A gas molecule bounces through a straight pore, open at both ends, of diameter $d$ and length $2L$, with $L/d=a=100$. It hits only the wall and leaves it in a random direction each time. Let $N$ be the mean number of flights it makes before escaping, which depends on its starting position $z$.

An upper bound on $N$ can be proved without solving for $N$. Take a parabola that is zero at both mouths, move each zero outward by a distance $h$, then divide by $1-\eta$. The number $\eta$ allows for long flights that land beyond the shifted zeros, where the parabola is negative. In units of $3a^2/2$, the resulting curve peaks at

$$\frac{(1+h/L)^2}{1-\eta}.$$

The user may choose any $h$ large enough to make $\eta<1$; here that means $h/d$ above about 6.5.

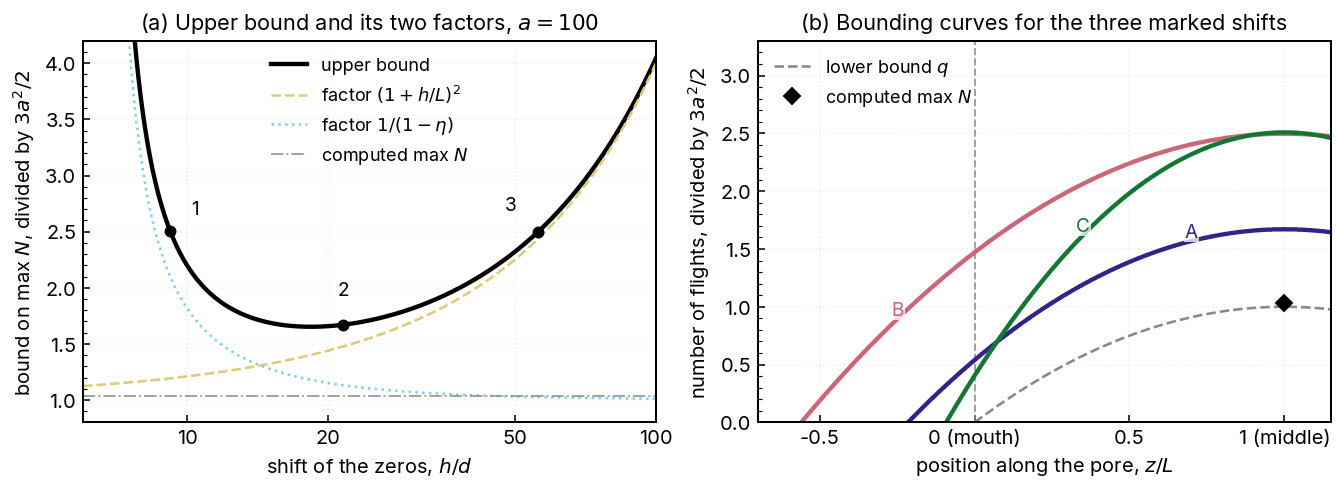

## Exercise

1. Match the points 1, 2 and 3 in panel (a) to the curves A, B and C in panel (b).
2. Two of the curves in panel (b) peak at almost the same height. Using that panel alone, split each of these two peaks into its factors $(1+h/L)^2$ and $1/(1-\eta)$. What makes each bound so loose?
3. Suppose you set $h$ where the two coloured curves in panel (a) cross. Using only their slopes there, decide whether a slightly larger or smaller $h$ would improve the bound.

## Solution

**1.** Peak heights can't separate B from C, but the zeros can. Each curve reaches zero at $z/L=-h/L$, and $h/d=100\,h/L$.

| curve | zero at $z/L$ | $h/d$ | point |
|---|---:|---:|---:|
| A | about −0.22 | 22 | 2 |
| B | about −0.56 | 56 | 3 |
| C | about −0.09 | 9 | 1 |

**2.** Both B and C peak near 2.5.

For C, the shift gives $1.09^2\approx1.19$. The other factor is therefore $2.5/1.19\approx2.1$, so $\eta\approx1-1/2.1\approx0.52$. The zeros lie so close to the mouths that the allowance for long flights more than doubles the bound.

For B, the shift gives $1.56^2\approx2.43$, leaving $2.5/2.43\approx1.03$. Here the allowance costs only a few percent; nearly all the looseness comes from the parabola having been made too wide, and hence too tall.

The same poor result thus has opposite cures: increase $h$ for C, reduce it for B.

**3.** The bound is the product of the two factors. Where they are equal, a small step in $h$ changes the product in proportion to the sum of their changes. At the crossing, the dotted curve falls more steeply than the dashed one rises, so the product is still falling: a larger $h$ is better.

The black curve confirms this, with its minimum to the right of the crossing. A product is smallest where the *percentage* changes of its factors cancel, which need not be where the factors are equal.

Compare the height of that minimum with the dash-dotted line: tuning $h$ gives the best bound this recipe can offer, but a wide gap to the computed maximum remains.